## Logarithmic smoothing of random roughness by isotropic cycles

### Premises and conventions

The solid occupies $z<h_0(x)$, where $x$ runs along the edge and $z$ points out of the solid. The profile does not vary in the third direction.

1. Each cycle removes every solid point that lies closer than $d$ to the empty region, in all directions alike. After $N$ cycles the removed depth is $D=Nd$.
2. $h_0$ is a stationary Gaussian process with zero mean and covariance $C(y)=\sigma^2e^{-y^2/2\xi^2}$. Hence $\sigma$ is the rms height and $\sigma/\xi$ the rms slope.
3. $D\to\infty$ at fixed $\sigma$ and $\xi$.

The relief $w$ is the rms deviation of the final profile from its mean, and $L$ is the mean distance between neighbouring cusps. Both are computed from the limiting law of the rescaled profile.

### Step 1. From cycles to a minimum

Removal to depth $d_1$ followed by $d_2$ equals removal to $d_1+d_2$, because the discs of radii $d_1$ and $d_2$ add to a disc of radius $d_1+d_2$. The $N$ cycles therefore act as one removal to depth $D$. A point $(x,z)$ survives if the disc of radius $D$ about it lies in the solid, that is, if $z+\sqrt{D^2-(x-y)^2}\le h_0(y)$ for all $|x-y|\le D$. The highest surviving point gives

$$h(x)=\min_y\left[h_0(y)-\sqrt{D^2-(x-y)^2}\right].$$

Expanding the root for $|x-y|\ll D$,

$$h(x)+D=\min_y\left[h_0(y)+\frac{(x-y)^2}{2D}\right].\tag{1}$$

The next term of the expansion is $(x-y)^4/8D^3$; Step 3 shows that it vanishes in the limit.

Near a minimum of $h_0$ at $y_0$ with depth $u$ and curvature $k$, the bracket is least at $y-y_0=(x-y_0)/(1+kD)$. Its value there is

$$-u+\frac{(x-y_0)^2}{2(D+1/k)}.\tag{2}$$

For $kD\gg1$ each deep minimum thus contributes the parabola $-u+(x-y_0)^2/2D$. The surface is the lower envelope of these parabolas, and neighbouring arcs meet in cusps that point out of the solid.

### Step 2. Density of deep minima

The derivatives of $C$ at zero give $\langle h_0'^2\rangle=\sigma^2/\xi^2$, $\langle h_0h_0''\rangle=-\sigma^2/\xi^2$ and $\langle h_0''^2\rangle=3\sigma^2/\xi^4$. The slope is independent of $h_0$ and $h_0''$ at the same point. Given $h_0=-u$, the curvature is Gaussian with mean $u/\xi^2$ and variance $2\sigma^2/\xi^4$.

By the Kac–Rice formula, the number of minima per unit length and unit depth is

$$\rho(u)=\int_0^\infty k\,p(h_0=-u,\;h_0'=0,\;h_0''=k)\,dk .$$

For $u\gg\sigma$ the mean curvature far exceeds its spread, so the integral over $k$ yields the factor $u/\xi^2$:

$$\rho(u)=\frac{u}{\xi^2}\cdot\frac{e^{-u^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\cdot\frac{\xi}{\sqrt{2\pi}\,\sigma}
=\frac{u}{2\pi\xi\sigma^2}\,e^{-u^2/2\sigma^2}.\tag{3}$$

### Step 3. Scaling to a Poisson process

Let $u_*=q\sigma$ be a reference depth, and define

$$a=\frac{\sigma}{q},\qquad \ell=\sqrt{Da},\qquad h_0=-u_*+as,\qquad y=\ell\eta .$$

In these variables the parabola $(x-y)^2/2D$ becomes $a$ times half the squared scaled distance. Inserting $u=\sigma(q-s/q)$ in (3), the density of minima in the $(\eta,s)$ plane is

$$\ell a\,\rho=\frac{\ell\,e^{-q^2/2}}{2\pi\xi}\left(1-\frac{s}{q^2}\right)e^{\,s-s^2/2q^2}.\tag{4}$$

Choose $q$ so that the prefactor equals $1/\sqrt{2\pi}$, which means $\ell=\sqrt{2\pi}\,\xi e^{q^2/2}$. Squaring and using $\ell^2=D\sigma/q$,

$$q\,e^{q^2}=\frac{\sigma D}{2\pi\xi^2}.\tag{5}$$

The left side increases with $q$, so the solution is unique, and $q\to\infty$ as $D\to\infty$. Squaring (5) and doubling gives $2q^2e^{2q^2}=2(\sigma D/2\pi\xi^2)^2$, or, with the Lambert function $W$, $q^2=\tfrac12W\!\left(2(\sigma D/2\pi\xi^2)^2\right)$.

The covariance is smooth and falls faster than $1/\ln y$. By the theorem of Leadbetter, Lindgren and Rootzén on high extrema of such Gaussian processes, the scaled minima converge to a Poisson process. Its density is the limit of (4):

$$\frac{e^{s}}{\sqrt{2\pi}}\,d\eta\,ds.\tag{6}$$

The two approximations of Step 1 are consistent with this limit. With $k=u_*/\xi^2$, equation (5) gives $kD=2\pi q^2e^{q^2}\to\infty$. At scaled distance $\eta$ the quartic term, divided by $a$, is $a\eta^4/8D\to0$.

### Step 4. Relief

Write $h+D=-u_*+am$. The scaled height at a given $x$ exceeds $m$ if no minimum lies below the curve $s=m-\eta^2/2$, with $\eta$ measured from $x$. The mean number below it is

$$\int_{-\infty}^{\infty}\frac{d\eta}{\sqrt{2\pi}}\int_{-\infty}^{m-\eta^2/2}e^s\,ds=e^m ,$$

so the probability of exceeding $m$ is $\exp(-e^m)$. This is a Gumbel law with variance $\pi^2/6$. Therefore

$$w=\frac{\pi}{\sqrt6}\,\frac{\sigma}{q}.\tag{7}$$

### Step 5. Cusp spacing

A cusp at scaled position $X$ and height $m$ needs two minima with $s_i=m-(X-\eta_i)^2/2$ and none below the curve. The change of variables from $(s_1,s_2)$ to $(X,m)$ has the Jacobian $|\eta_1-\eta_2|$. With positions measured from $X$, the number of cusps per unit scaled length is

$$n=\int_{-\infty}^{\infty}e^{2m-e^m}dm\iint_{\eta_1<\eta_2}\frac{\eta_2-\eta_1}{2\pi}\,e^{-(\eta_1^2+\eta_2^2)/2}\,d\eta_1d\eta_2 .$$

The first integral is 1. The second is half the mean distance between two independent standard normal variables, $\tfrac12\cdot2/\sqrt\pi$. So $n=1/\sqrt\pi$, and $L=\sqrt\pi\,\ell$:

$$L=\sqrt{\frac{\pi\sigma D}{q}},\qquad q^2=2\ln\frac{L}{\sqrt2\,\pi\,\xi}.\tag{8}$$

The second relation follows from $\ell=\sqrt{2\pi}\,\xi e^{q^2/2}$. Since $q^2/[2\ln(L/\xi)]\to1$, the leading forms are

$$L\simeq\sqrt{\pi\sigma D}\,\left[2\ln(L/\xi)\right]^{-1/4},\qquad
w\simeq\frac{\pi\sigma}{\sqrt{12\ln(L/\xi)}} .$$

By (5) and (7), halving $w$ doubles $q$ and multiplies the required depth by $2e^{3q^2}$.

### Step 6. Contrast with a periodic ripple

Let $h_0$ be continuous with period $\Lambda$ and one lowest point, of height $h_{\min}$, per period. Equation (1) gives

$$D\,[h(x)+D-h_{\min}]=\min_y\left[D\,(h_0(y)-h_{\min})+\tfrac12(x-y)^2\right].$$

As $D\to\infty$ the minimiser is forced to the nearest lowest point. The right side then tends to half the squared distance to that point, which is largest midway between two of them. The peak-to-valley height approaches $\Lambda^2/8D$. A ripple has equally deep valleys, and their arcs flatten as $1/D$. In the random profile the selected valleys differ in depth by about $a=\sigma/q$, and this difference falls only as the inverse root of a logarithm.

### Numerical illustration: a trimmed silicon fin

Consider a model silicon fin of initial mean width 2100 nm, trimmed from both sides by 2000 isotropic cycles. Assumed parameters are a removal of 0.5 nm per cycle and side, an rms edge roughness $\sigma=$ 3 nm and a correlation length $\xi=$ 2 nm. The results are those of this model. The two edges can be treated separately, because a disc lies in the fin if it lies on the solid side of both edges.

The depth is $D=$ 1000 nm per side, and (5) gives $q=$ 2.02. The corrections of Step 1 are small: $1/kD=$ 6.6 × 10⁻⁴ and $a/8D=$ 1.9 × 10⁻⁴.

At this $q$ the terms in $1/q^2$ that were dropped from (4) matter for the relief. Keeping them in the Poisson model, the probability that the scaled height exceeds $m$ becomes

$$\exp\left[-\int_{-\infty}^{\infty}\frac{d\eta}{\sqrt{2\pi}}\,e^{\,s-s^2/2q^2}\right],\qquad s=m-\frac{\eta^2}{2},\tag{9}$$

for $m<q^2$, which means for $h+D<0$. The remaining probability, 1.7 × 10⁻⁶, is assigned to $h+D=0$. The mean and variance of this law follow by numerical integration.

| Quantity | Value (nm) |
|---|---|
| Mean cusp spacing $L$, from (8) | 68.3 |
| Relief $w$, leading order (7) | 1.91 |
| Relief $w$, from (9) | 1.53 |
| Mean recession beyond $D$ per side, from (9) | 6.57 |
| Remaining mean fin width, from (9) | 86.9 |
| Peak-to-valley height of a ripple, $\Lambda^2/8D$ | 0.0197 |

The ripple in the last row is a cosine with the same rms height and rms slope as the random edge, so that $\Lambda=2\pi\xi$. Its peak-to-valley height is less than a tenth of the rms relief of the random edge. The random edge retains a fraction 0.51 of its initial rms roughness according to (9).

How much do further cycles smooth the random edge, compared with the ripple? The leading-order relief (7) and the ripple height $\Lambda^2/8D$ are plotted against the number of cycles $N$, with $\sigma=$ 3 nm, $\xi=$ 2 nm and a removal of 0.5 nm per cycle and side held fixed. Across the plotted range the ripple height falls as $1/N$, whereas the relief of the random edge only decreases from 2.65 nm to 1.19 nm.

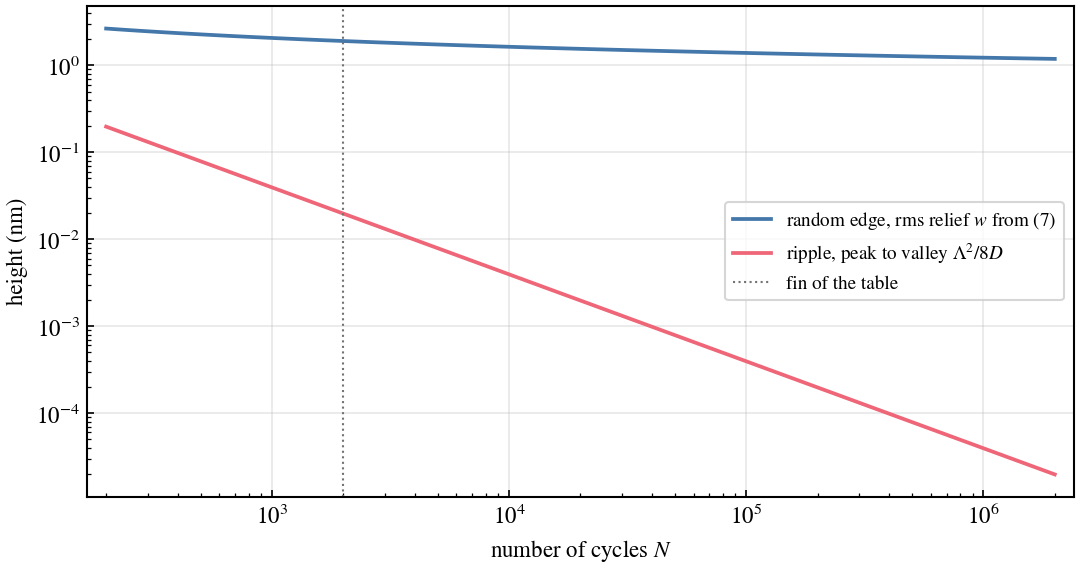

